\section*{Bath- and boundary-dependent exponents of the disordered harmonic chain}

\subsection*{1. Premises and conventions}

A chain of $N$ atoms lies on a metal substrate. Displacements $x_n$ are along the chain, neighbours are joined by springs $k$, and the substrate binds each atom to its site with a spring $k_0\ge 0$. The case $k_0=0$ is the unpinned chain.

\begin{itemize}
\item[(P1)] The substrate is rigid and exchanges no energy with the chain. All forces in the chain are linear.
\item[(P2)] The masses are $m_n=m(1+\mu_n)$ with independent $\mu_n=\pm\delta$, both signs equally likely, and $0<\delta<1$.
\item[(P3)] Atoms $1$ and $N$ touch equal classical baths at temperatures $T_L$ and $T_R$, with $\Delta T=T_L-T_R$.
\item[(P4)] Phases accumulated along the chain are uniformly distributed, and the phase at atom $n$ is independent of $\mu_n$.
\item[(P5)] The typical transmission is the phase-averaged transmission of the chain of mean mass, times the localization factor derived in Section 4. Outside the frequency band of the mean chain it is set to zero.
\end{itemize}

Fourier convention: $x(t)=\int \frac{d\omega}{2\pi}\,\tilde x(\omega)e^{-i\omega t}$. A bath exerts on its atom the force $\Sigma\tilde x+\tilde\eta$, with self-energy $\Sigma=\Sigma'+i\Gamma$ and $\Gamma>0$ for $\omega>0$. Friction $-\gamma\dot x$ gives $\Sigma=i\gamma\omega$. The classical fluctuation--dissipation theorem fixes the noise spectrum as $2k_BT\,\Gamma(\omega)/\omega$. The symbol $J$ denotes the steady heat current from left to right, and exponents refer to $N\to\infty$ at fixed $\Delta T$.

\subsection*{2. Current as an integral over transmission}

Let $G_{1N}$ be the response of atom $N$ to a force on atom $1$. The left noise produces at atom $N$ the displacement spectrum
\begin{equation}
S_N(\omega)=|G_{1N}|^2\,\frac{2k_BT_L\Gamma}{\omega}.
\end{equation}
The right bath absorbs the power $\int\frac{d\omega}{2\pi}\,\omega\Gamma S_N$. The part $\Sigma'$ is even in $\omega$ and drops out. The right noise sends the same power with $T_R$ in place of $T_L$ to the left bath, because $G_{1N}=G_{N1}$. The integrand is even, so the difference is
\begin{equation}
J=\frac{k_B\Delta T}{2\pi}\int_0^\infty \mathcal T(\omega)\,d\omega,\qquad \mathcal T=4\Gamma^2|G_{1N}|^2 .
\label{eq:J}
\end{equation}

Check of the factor: one free particle of mass $m$ touching both baths with friction $\gamma$ has $\mathcal T=4\gamma^2/(m^2\omega^2+4\gamma^2)$. The integral is $\pi\gamma/m$, so $J=\gamma k_B\Delta T/(2m)$. Direct energy balance agrees: the particle settles at temperature $(T_L+T_R)/2$, and the left bath supplies $(\gamma k_B/m)\,[T_L-(T_L+T_R)/2]$.

\subsection*{3. Mean chain between two baths}

Set $\kappa=k_0/k$ and $\varepsilon=m\omega^2/k$. For $\mu_n=0$ the interior equation of motion has solutions $e^{\pm iqn}$ with
\begin{equation}
2\cos q=2+\kappa-\varepsilon,\qquad 0<q<\pi .
\label{eq:disp}
\end{equation}
The dynamical matrix has interior diagonal entries $2k\cos q$, off-diagonal entries $-k$, and end entries $2k\cos q-\sigma$ with $\sigma=k+\Sigma$, since an end atom lacks one neighbour. A tridiagonal matrix of size $n$ without the end terms has determinant $k^n\sin[(n+1)q]/\sin q$. Expanding in the two end terms gives
\begin{equation}
\det=\frac{k^{N-2}}{\sin q}\left[k^2\sin(N+1)q-2\sigma k\sin Nq+\sigma^2\sin(N-1)q\right],
\end{equation}
and $G_{1N}=k^{N-1}/\det$. Let $A=\sigma-ke^{iq}$ and $B=\sigma-ke^{-iq}$. The bracket equals $[A^2e^{i(N-1)q}-B^2e^{-i(N-1)q}]/(2i)$. From the definitions,
\begin{equation}
|B|^2-|A|^2=4\Gamma k\sin q .
\end{equation}
With $r=A/B$ and $\mathcal R=|r|^2<1$ this turns $4\Gamma^2|G_{1N}|^2$ into
\begin{equation}
\mathcal T=\frac{(1-\mathcal R)^2}{\left|1-r^2e^{2i(N-1)q}\right|^2}.
\label{eq:fp}
\end{equation}
By (P4) the phase of $r^2e^{2i(N-1)q}$ is uniform. The average of $1/(1-2\mathcal R\cos\theta+\mathcal R^2)$ over $\theta$ is $1/(1-\mathcal R^2)$, hence
\begin{equation}
\overline{\mathcal T}=\frac{1-\mathcal R}{1+\mathcal R}
=\frac{2\Gamma k\sin q}{\left[k(1-\cos q)+\Sigma'\right]^2+\Gamma^2+k^2\sin^2 q}.
\label{eq:Tbar}
\end{equation}
Because $2ab\le a^2+b^2$, $\overline{\mathcal T}\le 1$.

\subsection*{4. Localization factor}

With mass disorder the interior equation reads
\begin{equation}
x_{n+1}=(2\cos q-\varepsilon\mu_n)x_n-x_{n-1}.
\label{eq:rec}
\end{equation}
For a real solution define $z_n=x_n-e^{-iq}x_{n-1}$. Insertion gives $z_{n+1}=e^{iq}z_n-\varepsilon\mu_nx_n$. Write $e^{iq}z_n=\rho e^{i\phi}$. Its imaginary part is $x_n\sin q$, so $x_n=\rho\sin\phi/\sin q$ and
\begin{equation}
\left|\frac{z_{n+1}}{z_n}\right|=\left|e^{i\phi}-\alpha\sin\phi\right|,\qquad \alpha=\frac{\varepsilon\mu_n}{\sin q}.
\end{equation}
Expressing the sine by exponentials,
\begin{equation}
e^{i\phi}-\alpha\sin\phi=\left(1+\tfrac{i\alpha}{2}\right)e^{i\phi}\left(1-c\,e^{-2i\phi}\right),\qquad c=\frac{i\alpha/2}{1+i\alpha/2},\quad |c|<1 .
\end{equation}
The series of $\ln(1-ce^{-2i\phi})$ contains no constant term and averages to zero over $\phi$. The growth rate per atom is therefore $\lambda=\frac12\ln(1+\alpha^2/4)$. Both signs of $\mu_n$ give the same $\alpha^2$, so
\begin{equation}
\lambda(\omega)=\frac12\ln\!\left(1+\frac{\delta^2\varepsilon^2}{4\sin^2q}\right).
\label{eq:lyap}
\end{equation}

The leading minors of the dynamical matrix, divided by the matching power of $k$, obey recursion \eqref{eq:rec}. The full determinant, divided by $k^N$, thus grows as $e^{\lambda N}$, and $|G_{1N}|^2$ falls as $e^{-2\lambda N}$. Premise (P5) then reads
\begin{equation}
\mathcal T_N(\omega)=\overline{\mathcal T}(\omega)\left(1+\frac{\delta^2\varepsilon^2}{4\sin^2q}\right)^{-N}.
\label{eq:closure}
\end{equation}

\subsection*{5. Unpinned chain: the frequency window}

For $\kappa=0$, \eqref{eq:disp} gives $\sin^2q=\varepsilon(1-\varepsilon/4)$, and the factor in \eqref{eq:closure} becomes $[1+\delta^2\varepsilon/(4-\varepsilon)]^{-N}$. Define
\begin{equation}
\omega_N=\frac{2}{\delta}\sqrt{\frac{k}{mN}},\qquad u=\frac{\omega}{\omega_N}.
\label{eq:wN}
\end{equation}
Then $\delta^2\varepsilon/4=u^2/N$, and at fixed $u$ the factor tends to $e^{-u^2}$ as $N\to\infty$. Transmission is confined to a window of width $\omega_N\propto N^{-1/2}$.

Suppose that $\overline{\mathcal T}\to C\omega^a$ as $\omega\to0$, with $0\le a\le2$. Substituting $\omega=\omega_Nu$ in \eqref{eq:J} gives
\begin{equation}
J\simeq\frac{k_B\Delta T}{2\pi}\,C\,\omega_N^{1+a}\int_0^\infty u^ae^{-u^2}du
=\frac{k_B\Delta T}{4\pi}\,C\,\Gamma_{\!E}\!\left(\frac{1+a}{2}\right)\omega_N^{1+a},
\label{eq:main}
\end{equation}
where $\Gamma_{\!E}$ is Euler's gamma function and $\simeq$ means that the ratio of the two sides tends to 1. The limit may be taken under the integral for two reasons. First, $\overline{\mathcal T}/\omega^a$ is bounded: it tends to $C$ at small $\omega$, and elsewhere $\overline{\mathcal T}\le1$. Second, for $N\ge2$ the localization factor is at most $(1+u^2/N)^{-N}\le(1+u^2/2)^{-2}$, which is integrable against $u^a$ for $a\le2$. Hence
\begin{equation}
J\propto N^{-(1+a)/2}.
\label{eq:exp}
\end{equation}
A sharp cutoff at $\omega_N$ replaces the integral over $u$ by $1/(1+a)$ and leaves the exponent unchanged.

\subsection*{6. Low-frequency transmission for each end}

Let $Z=\sqrt{km}$. At small $\omega$, $k\sin q\to Z\omega$ and $k(1-\cos q)=m\omega^2/2$. Equation \eqref{eq:Tbar} becomes
\begin{equation}
\overline{\mathcal T}\simeq\frac{2\Gamma Z\omega}{(\Sigma'+m\omega^2/2)^2+\Gamma^2+Z^2\omega^2}.
\label{eq:low}
\end{equation}

\textbf{Free ends, white noise.} $\Sigma=i\gamma\omega$. Numerator and denominator both scale as $\omega^2$:
\begin{equation}
C=\frac{2\gamma Z}{\gamma^2+Z^2},\quad a=0\quad\Rightarrow\quad J\propto N^{-1/2}.
\label{eq:free}
\end{equation}

\textbf{Fixed ends, white noise.} Each end atom is also tied to a wall by a spring $k_e>0$, so $\Sigma=-k_e+i\gamma\omega$. The denominator tends to $k_e^2$:
\begin{equation}
C=\frac{2\gamma Z}{k_e^2},\quad a=2\quad\Rightarrow\quad J\propto N^{-3/2}.
\end{equation}

\textbf{Free ends, power-law bath.} Take the causal self-energy $\Sigma=-g(-i\omega)^s$ with $g>0$ and $0<s<2$. For $\omega>0$,
\begin{equation}
\Gamma=g\,\omega^s\sin\frac{\pi s}{2}>0,\qquad \Sigma'=-g\,\omega^s\cos\frac{\pi s}{2}.
\end{equation}
Since $\Sigma\to0$ as $\omega\to0$, the ends are free. Two powers compete in the denominator of \eqref{eq:low}: $|\Sigma|^2=g^2\omega^{2s}$ and $Z^2\omega^2$.

For $s<1$ the bath term dominates:
\begin{equation}
\overline{\mathcal T}\simeq\frac{2Z}{g}\sin\frac{\pi s}{2}\;\omega^{1-s}.
\end{equation}
For $s>1$ the chain term dominates:
\begin{equation}
\overline{\mathcal T}\simeq\frac{2g}{Z}\sin\frac{\pi s}{2}\;\omega^{s-1}.
\end{equation}
For $s=1$ the bath is white, with $\gamma=g$ and $a=0$. All three cases have $a=|s-1|$, so
\begin{equation}
J\propto N^{-(1+|s-1|)/2}.
\end{equation}
The slowest decay occurs at $s=1$, where bath and chain terms scale alike. On either side of it the mismatch at the ends closes the window from below.

\subsection*{7. Pinned chain: exponential decay}

For $\kappa>0$ the band is $\kappa<\varepsilon<4+\kappa$. It excludes the low frequencies that carried the current in Section 5. From \eqref{eq:disp}, $\sin^2q=(\varepsilon-\kappa)(4+\kappa-\varepsilon)/4$. Expanding both sides confirms
\begin{equation}
\varepsilon^2-\kappa(4+\kappa)\sin^2q=\frac14\left[(2+\kappa)\varepsilon-\kappa(4+\kappa)\right]^2\ge0 .
\label{eq:square}
\end{equation}
Thus $\varepsilon^2/\sin^2q\ge\kappa(4+\kappa)$, with equality at $\varepsilon=\kappa(4+\kappa)/(2+\kappa)$, which lies inside the band. The growth rate $\lambda$ has a positive minimum. Using $\overline{\mathcal T}\le1$ in \eqref{eq:J},
\begin{equation}
J\le\frac{k_B\Delta T}{2\pi}(\omega_+-\omega_-)(1+y)^{-N},\qquad y=\frac{\delta^2\kappa(4+\kappa)}{4},
\label{eq:bound}
\end{equation}
with band edges $\omega_-=\sqrt{k_0/m}$ and $\omega_+=\sqrt{(k_0+4k)/m}$. The current decays exponentially in $N$ for every bath of (P3), whatever its $s$ and whether or not the ends are tied to walls.

For free ends with friction $\gamma=\beta Z$ the integral can be written over $q$. Differentiating \eqref{eq:disp} gives $d\omega=(k/m\omega)\sin q\,dq$, and \eqref{eq:Tbar} with $\Sigma'=0$ yields
\begin{equation}
J=\frac{k_B\Delta T}{2\pi}\sqrt{\frac km}\int_0^\pi
\frac{2\beta\sin^2q}{2(1-\cos q)+\beta^2\varepsilon}
\left(1+\frac{\delta^2\varepsilon^2}{4\sin^2q}\right)^{-N}dq,
\label{eq:pin}
\end{equation}
where $\varepsilon=\kappa+2-2\cos q$. Each added atom multiplies the integrand by at most $1/(1+y)$, so for $N_2>N_1$
\begin{equation}
\ln\frac{J(N_1)}{J(N_2)}\ge(N_2-N_1)\ln(1+y).
\label{eq:rate}
\end{equation}

\subsection*{8. Numerical illustration: adsorbed chain on a metal substrate}

Model chain with assumed parameters: mean mass $m=$ 60 amu, mass deviation $\delta=$ 0.2, neighbour spring $k=$ 20 N/m, substrate spring $k_0=$ 2 N/m, and friction ratio $\beta=\gamma/Z=$ 0.5 at free ends. The temperature difference is 10 K, and the lengths are 2000 and 4000 atoms.

The pinning ratio is $\kappa=$ 0.100. Equation \eqref{eq:bound} gives $y=$ 0.00410. The pinned currents follow from \eqref{eq:pin}. For comparison, the same chain with $k_0=0$ is evaluated with the limiting law \eqref{eq:main}, using $a=0$ and $C=2\beta/(1+\beta^2)=$ 0.800.

\begin{center}
\begin{tabular}{lll}
Atoms & Unpinned current & Pinned current\\
2000 & 49.4 pW & 10.5 fW\\
4000 & 34.9 pW & 2.09 aW
\end{tabular}
\end{center}

Doubling the length lowers the logarithm of the unpinned current by 0.347, which is $\frac12\ln2$. It lowers the logarithm of the pinned current by 8.53, above the minimum of 8.18 required by \eqref{eq:rate}. In this model the substrate spring turns the power law into exponential decay.

The plot below shows the current against chain length for the unpinned chain, from the limiting law \eqref{eq:main}, and for substrate springs of 0.5 and 2 N/m, from \eqref{eq:pin}, with $m=$ 60 amu, $k=$ 20 N/m, $\delta=$ 0.2, $\beta=$ 0.5 and $\Delta T=$ 10 K held fixed. On the logarithmic axes the unpinned current is a straight line of slope $-1/2$, while the pinned currents bend downward ever more steeply, and the stiffer substrate spring gives the faster fall.

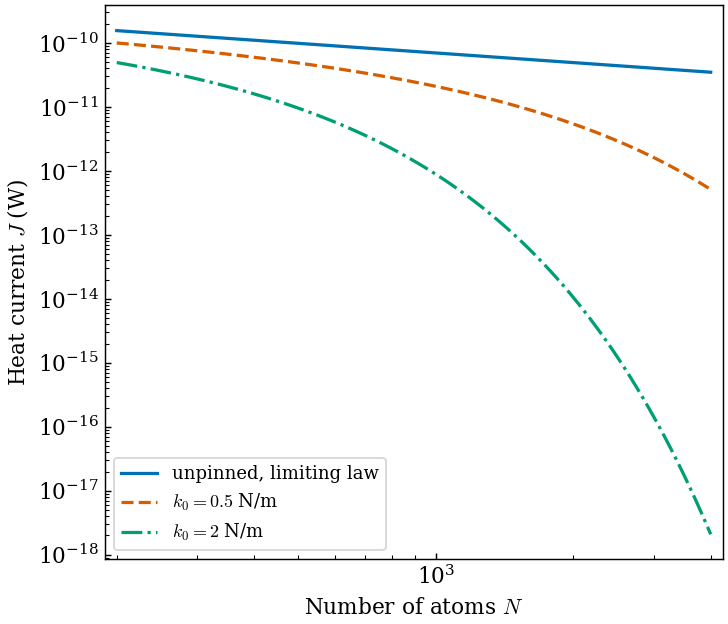

